\section*{Thermal-mismatch stress with temperature-dependent expansion}

A film is bonded to a thick substrate and is free of stress at the temperature $T_0$. I want its in-plane stress at another temperature $T$, when both expansion coefficients vary between $T_0$ and $T$. The result I derive is
\begin{equation}
\sigma(T)=\frac{E_f}{1-\nu_f}\int_{T_0}^{T}\left[\alpha_s(T')-\alpha_f(T')\right]dT' ,
\label{eq:result}
\end{equation}
where $E_f$ and $\nu_f$ are Young's modulus and Poisson's ratio of the film, and $\alpha_f$ and $\alpha_s$ are the linear expansion coefficients of film and substrate. Tension is positive.

\subsection*{Premises}

\begin{enumerate}
\item The temperature is uniform through the stack. I treat the region away from the edges, where the fields do not vary in the plane.
\item The film is isotropic and linearly elastic. Between $T_0$ and $T$ it neither yields, grows, transforms nor slips on the substrate.
\item The substrate is linearly elastic. Its expansion and its response to equal in-plane strains are the same in all in-plane directions.
\item Each expansion coefficient is a single-valued function of temperature, defined on a stress-free body of length $L$ by $\alpha=L^{-1}\,dL/dT$.
\item Elastic strains and deflections are small, and no external force or moment acts on the stack.
\item The substrate is thick: with film thickness $h_f$ and substrate thickness $h_s$, I take the limit $h_f/h_s\to0$.
\item $E_f$ and $\nu_f$ do not depend on temperature. I relax this premise in one section below, to see what it does.
\end{enumerate}

\subsection*{Step 1: the mismatch strain}

I mark a segment of length $\ell_0$ along the interface at $T_0$. Film and substrate share it, and both are stress-free there. If I separated the two layers and changed the temperature, each would follow its own coefficient. Integrating $dL/L=\alpha\,dT$ gives the free lengths
\begin{equation}
\ell_s=\ell_0\exp\int_{T_0}^{T}\alpha_s\,dT',\qquad
\ell_f=\ell_0\exp\int_{T_0}^{T}\alpha_f\,dT' .
\end{equation}
To fit the freely expanded substrate, the film segment must be stretched elastically from $\ell_f$ to $\ell_s$. The stretch ratio is $\ell_s/\ell_f$, and its logarithm is
\begin{equation}
\varepsilon_m(T)=\ln\frac{\ell_s}{\ell_f}=\int_{T_0}^{T}(\alpha_s-\alpha_f)\,dT' .
\label{eq:mismatch}
\end{equation}
The engineering strain is $\ell_s/\ell_f-1=\varepsilon_m+\varepsilon_m^2/2+\dots$. To first order in strain, which is the order of linear elasticity, it equals $\varepsilon_m$. The sign follows from the construction: if the substrate's free length exceeds the film's, the film is stretched and $\varepsilon_m>0$.

\subsection*{Step 2: from strain to stress in the film}

Let $z$ be normal to the film. Since nothing varies in the plane, the equilibrium equation along $z$ reduces to $\partial\sigma_{zz}/\partial z=0$. The top surface carries no traction, so $\sigma_{zz}=0$ throughout the film. The same argument removes $\sigma_{xz}$ and $\sigma_{yz}$. Hooke's law then reads
\begin{equation}
\varepsilon_{xx}=\frac{\sigma_{xx}-\nu_f\sigma_{yy}}{E_f},\qquad
\varepsilon_{yy}=\frac{\sigma_{yy}-\nu_f\sigma_{xx}}{E_f}.
\end{equation}
Both in-plane strains equal the same $\varepsilon$, because the expansions are isotropic in the plane. Subtracting the two equations gives $(1+\nu_f)(\sigma_{xx}-\sigma_{yy})=0$, hence $\sigma_{xx}=\sigma_{yy}=\sigma$. The in-plane shear strain is zero, and so is the shear stress. Either equation now yields
\begin{equation}
\sigma=M_f\,\varepsilon,\qquad M_f=\frac{E_f}{1-\nu_f}.
\label{eq:biaxial}
\end{equation}
The film also changes thickness elastically, by the strain
\begin{equation}
\varepsilon_{zz}=-\frac{2\nu_f\sigma}{E_f}=-\frac{2\nu_f}{1-\nu_f}\,\varepsilon .
\end{equation}
This normal strain costs no normal stress, since the top surface is free to move.

\subsection*{Step 3: what a thick substrate means}

Step 1 let the substrate keep its free length. In fact the film pulls on it, so I compute how far it yields. I put $z=0$ at the substrate's midplane and the film at $h_s/2<z<h_s/2+h_f$. Relative to the substrate's free state at $T$, a thin plate has the in-plane strain $e_0+\kappa z$ through the whole stack. The constants $e_0$ and $\kappa$ describe uniform strain and bending. With $M_s$ the biaxial modulus of the substrate, the stresses are
\begin{equation}
\sigma_s=M_s(e_0+\kappa z),\qquad
\sigma_f=M_f(\varepsilon_m+e_0+\kappa z).
\end{equation}
Let $\bar\sigma$ be the mean film stress and $N=h_f\bar\sigma$ the film force per unit width. The centre of the film lies at $\bar z=(h_s+h_f)/2$, and inside the film $\sigma_f=\bar\sigma+M_f\kappa(z-\bar z)$. The net force and the net moment must vanish:
\begin{align}
M_sh_s\,e_0+N&=0,\\
\frac{M_sh_s^3\kappa}{12}+N\bar z+\frac{M_fh_f^3\kappa}{12}&=0 .
\end{align}
I solve these for $e_0$ and $\kappa$:
\begin{equation}
e_0=-\frac{N}{M_sh_s},\qquad
\kappa=-\frac{6N(h_s+h_f)}{M_sh_s^3+M_fh_f^3}.
\end{equation}
The mean film stress is $\bar\sigma=M_f(\varepsilon_m+e_0+\kappa\bar z)$. I insert the two constants, write $\eta=h_f/h_s$ and $m=M_f/M_s$, and collect the terms in $\bar\sigma$:
\begin{equation}
\bar\sigma=\frac{M_f\,\varepsilon_m}{1+m\eta\left[1+\dfrac{3(1+\eta)^2}{1+m\eta^3}\right]} .
\label{eq:finite}
\end{equation}
For small $\eta$ the denominator is $1+4m\eta$ to first order. One part of the four comes from the uniform strain $e_0$ of the substrate and three parts come from its bending. As $\eta\to0$ at fixed $m$ the denominator tends to 1.

The stress variation across the film also disappears in this limit. It is at most $M_f|\kappa|h_f/2$ from the mean, and since $\kappa h_s$ is of order $\eta$, this is of order $\eta^2$ relative to $M_f|\varepsilon_m|$. Hence $\sigma=M_f\varepsilon_m$, and inserting \eqref{eq:mismatch} gives \eqref{eq:result}. $\blacksquare$

\subsection*{Where the constant modulus enters}

Suppose now that $M_f$ depends on temperature. The film is elastic, so its stress at $T$ is fixed by its present modulus and its present strain from the stress-free state:
\begin{equation}
\sigma(T)=M_f(T)\,\varepsilon_m(T).
\end{equation}
Differentiating and integrating back from $T_0$, where $\varepsilon_m=0$, I get
\begin{equation}
\sigma(T)=\int_{T_0}^{T}M_f\,(\alpha_s-\alpha_f)\,dT'
+\int_{T_0}^{T}\frac{dM_f}{dT'}\,\varepsilon_m\,dT' .
\end{equation}
Moving the modulus under the integral of \eqref{eq:result} would therefore drop the second term. For constant $M_f$ that term is zero and the two forms agree. If the modulus varies, the elastic film needs its value at the final temperature, placed in front of the integral.

\subsection*{Reading the result}

For constant $M_f$ the slope of the stress is
\begin{equation}
\frac{d\sigma}{dT}=M_f\left[\alpha_s(T)-\alpha_f(T)\right].
\end{equation}
The slope at one temperature thus measures the difference of the coefficients there, while the stress itself measures the accumulated difference. On cooling, $T<T_0$, I exchange the limits:
\begin{equation}
\sigma(T)=M_f\int_{T}^{T_0}(\alpha_f-\alpha_s)\,dT' .
\label{eq:cooling}
\end{equation}
A film that contracts more than its substrate over the whole interval ends in tension. Under the premises a return to $T_0$ brings the stress back to zero, because the integral then has equal limits.

\subsection*{Illustration: a model W film on Si, cooled from deposition}

I take a film of thickness $100\,\mathrm{nm}$ on a (001) silicon wafer of thickness $0.775\,\mathrm{mm}$. It is deposited at $450\,^{\circ}\mathrm{C}$, so $T_0=723.15\,\mathrm{K}$, and cooled to $T_r=293\,\mathrm{K}$. I assume that it is stress-free at $T_0$. The film is a model of tungsten with assumed parameters: $E_f=400\,\mathrm{GPa}$, $\nu_f=0.28$, and, with $x=T-T_r$,
\begin{equation}
\alpha_f=a_f+b_fx,\qquad a_f=4.5\,\mathrm{ppm/K},\quad b_f=0.0005\,\mathrm{ppm/K^2}.
\end{equation}
For silicon at $T_r$ I use the compiled value $a_s=2.6\,\mathrm{ppm/K}$ (Kaye and Laby Online, NPL). Its rise above $T_r$ is an assumed saturating law,
\begin{equation}
\alpha_s=a_s+c\left(1-e^{-x/\theta}\right),\qquad c=1.6\,\mathrm{ppm/K},\quad \theta=200\,\mathrm{K}.
\end{equation}
The stresses below therefore belong to this model stack.

With $D=T_0-T_r=430.15\,\mathrm{K}$, the integral in \eqref{eq:cooling} is elementary:
\begin{equation}
\varepsilon_m=(a_f-a_s)D+\frac{b_fD^2}{2}-c\left[D-\theta\left(1-e^{-D/\theta}\right)\right]
=458\,\mathrm{ppm}.
\end{equation}
The biaxial modulus is $M_f=556\,\mathrm{GPa}$, so
\begin{equation}
\sigma(T_r)=M_f\varepsilon_m=254\,\mathrm{MPa},
\end{equation}
which is tensile. Had I kept both coefficients at their values at $T_r$, I would have found $M_f(a_f-a_s)D=454\,\mathrm{MPa}$, larger by a factor of $1.78$.

The difference $\alpha_f-\alpha_s$ explains this. Its derivative, $b_f-(c/\theta)e^{-x/\theta}$, increases with $x$ and is still negative at $x=D$. The difference thus falls all the way from $T_r$ to $T_0$, where it is $0.701\,\mathrm{ppm/K}$ and still positive. On cooling, the tension grows throughout, and faster towards the end. Halfway down, at $508.1\,\mathrm{K}$, the stress is $95.1\,\mathrm{MPa}$, less than half the final value.

The cooling integral \eqref{eq:cooling} is plotted against $T$ for the model stack, with $T_0=723.15\,\mathrm{K}$ and $M_f=556\,\mathrm{GPa}$ held fixed, beside the straight line that follows if both coefficients keep their values at $T_r$. Read from right to left, in the direction of cooling, the full result starts with the smaller slope and steepens until it runs parallel to the line at $T_r$. The stress missed early in the cooling is not recovered, so the curve ends below the line.

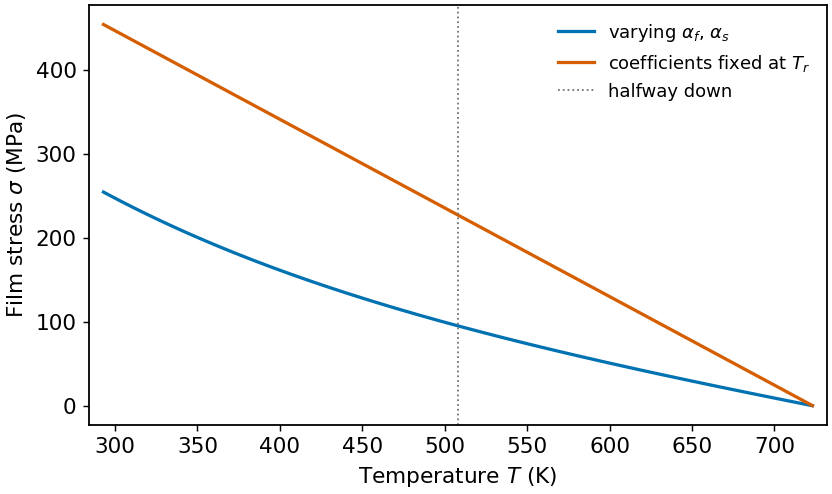

It remains to check the thick-substrate limit. For a cubic (001) plate under equal in-plane strains $\varepsilon$, the condition $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon$, hence
\begin{equation}
M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=180\,\mathrm{GPa},
\end{equation}
with the compiled values $C_{11}=165.64\,\mathrm{GPa}$ and $C_{12}=63.94\,\mathrm{GPa}$ (Oses 2018, temperature not stated), which I assume to apply at $T_r$. Equation \eqref{eq:finite} then puts the mean film stress $0.16$ percent below the thick-substrate value, at $254\,\mathrm{MPa}$.